In a simulation, argon ions hit silicon atoms one at a time. Each collision is treated as classical and elastic, with a screened repulsion and a free atom at rest. The ion's line of flight misses the atom's centre by a distance $p$, at most $P$. In a target without order, equal areas of the disc of radius $P$ are equally likely. A faulty program makes equal steps in $p$ equally likely instead, and so produces too many hard hits. A hit transfers more than $T^*$ if $p<p^*$; the largest possible transfer is $T_m$. Close to head-on, the struck atom flies off at an angle $\kappa p$ (in radians) to the ion's original line of flight, with a constant $\kappa$ for each ion energy.

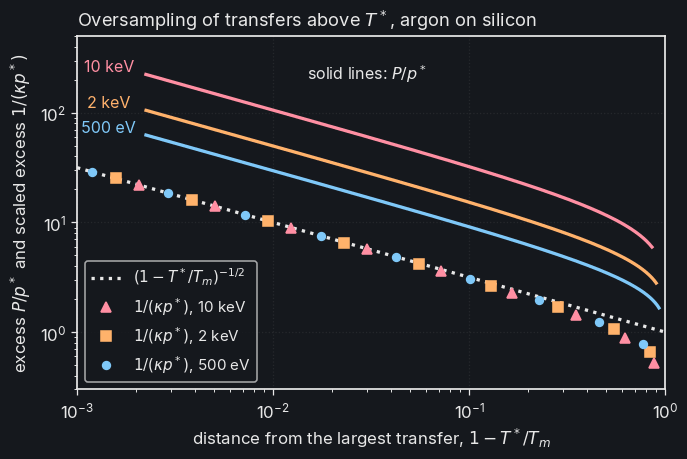

**Examiner:** What do the solid lines tell you?

**Student:** How many times too often the faulty program produces hits above $T^*$. It gives them a share $p^*/P$. The true share is a ratio of areas, $(p^*/P)^2$. Dividing the two leaves $P/p^*$.

**Examiner:** Then estimate something that isn't plotted: the true share of 10 keV collisions that transfer more than 99.9% of $T_m$.

**Student:** That's the left edge, $10^{-3}$, and the pink line stops before it. At $10^{-2}$ it stands near 100. One decade further left, the excess should be ten times larger, so 1000.

**Examiner:** Test that step where the line is drawn. Start at $10^{-1}$ and go to $10^{-2}$.

**Student:** It climbs only about half a decade. So the factor is $\sqrt{10}$, roughly 3, and I get about 300 at the edge.

**Examiner:** Why a square root?

**Student:** Missing the centre to the left or to the right by the same distance costs the same energy. So the loss from the maximum can't start in proportion to $p$; here it starts with $p^2$. Allowing ten times the loss widens $p^*$ by only $\sqrt{10}$.

**Examiner:** What entitles you to continue the line?

**Student:** The symbols. Scaled with $\kappa$, all three energies settle on the dotted square-root law towards the left. They drop below it only on the right, where the hits are no longer nearly head-on.

**Examiner:** And the share?

**Student:** The excess is $P/p^*$, so the true share is one over its square: $1/300^2=1/90\,000$. About one collision in a hundred thousand. The faulty program would report one in 300.

**Examiner:** At which of the three energies is a hit this close to the maximum least rare?

**Student:** At the one whose solid line lies lowest. Those ions can't get as close to the nucleus, so the atom acts like a larger ball, and a given sideways miss spoils the hit less.

**Examiner:** Take that line at $10^{-2}$. How rare is a transfer above 99% of $T_m$?

**Student:** I read the height, square it and invert. Slightly more than one collision in a thousand.